# Worked example: switching on the nonlocal velocity term

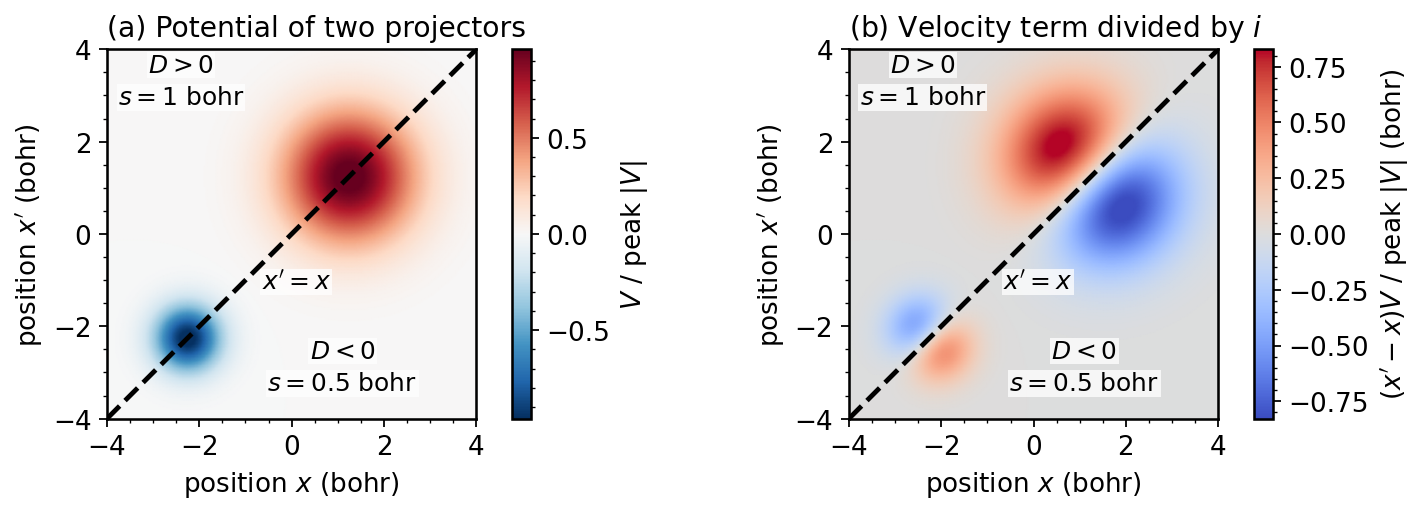

**Problem.** A program for optical spectra has a setting called "nonlocal commutator". Off, it takes the electron's velocity to be its momentum $p$. On, it adds $i[V,x]$, whose kernel is $i(x'-x)V(x,x')$ (atomic units).

The data sheet shows a one-dimensional model with two Gaussian projectors, each of strength $D$ and radius $s$. Panel (a) maps $V(x,x')$, which links the wave at $x'$ to the potential's action at $x$. Panel (b) maps the added term without its factor $i$.

For a slow plane wave $e^{ikx}$, with $k>0$ and $ks\ll1$ for both projectors, does "off" give too high or too low a velocity? Which projector decides?

**Step 1: Find what survives.** Follow the dashed line through both panels. Where (a) is most intense, (b) is blank, because $x'-x=0$ there. A local potential acts only on this line, so the setting would change nothing for it. Here the spots have width across the line, and each leaves two lobes.

**Step 2: Read the radius.** In (b), the upper pair has its centres near $(0.5,\,2.0)$ and $(2.0,\,0.5)$. Their straight-line separation is

$$\sqrt{1.5^2+1.5^2}\approx2.1\text{ bohr}.$$

For a Gaussian projector this distance is exactly $2s$, so $s\approx1$ bohr, as labelled. Repeat the measurement on the lower pair to check its label.

**Step 3: Let the wave act.** The plane wave multiplies the kernel by $e^{ik(x'-x)}\approx1+ik(x'-x)$. The "1" contributes nothing, since the two lobes of a pair cancel. The second part gives the average

$$\langle v_\text{added}\rangle\approx-\frac{k}{L}\iint(x'-x)^2\,V\,dx\,dx',$$

where $L$ is the length of the cell. The square is never negative, so the sign of $V$ decides: the $D>0$ projector slows the wave and the $D<0$ projector speeds it up. In (b), this difference appears as the swapped order of the lobe colours.

**Step 4: Compare the sizes.** Both spots in (a) reach the same peak $|V|$. Going from the smaller to the larger projector doubles $s$, so

- $(x'-x)^2$ grows by $2^2=4$;
- the area of the spot grows by $2^2=4$.

The contribution grows by $4\times4=16$, although the lobe colours in (b), read against the bar, differ in strength by much less. At fixed peak $|V|$, the effect goes as $s^4$.

**Answer.** Count the smaller projector's contribution as $+1$. The larger gives $-16$, and the sum is $-15$. The added term lowers the velocity, so "off" gives too high a value, and the wide repulsive projector decides. To cancel it at small $k$, the narrow spot in (a) would have to be 16 times as deep.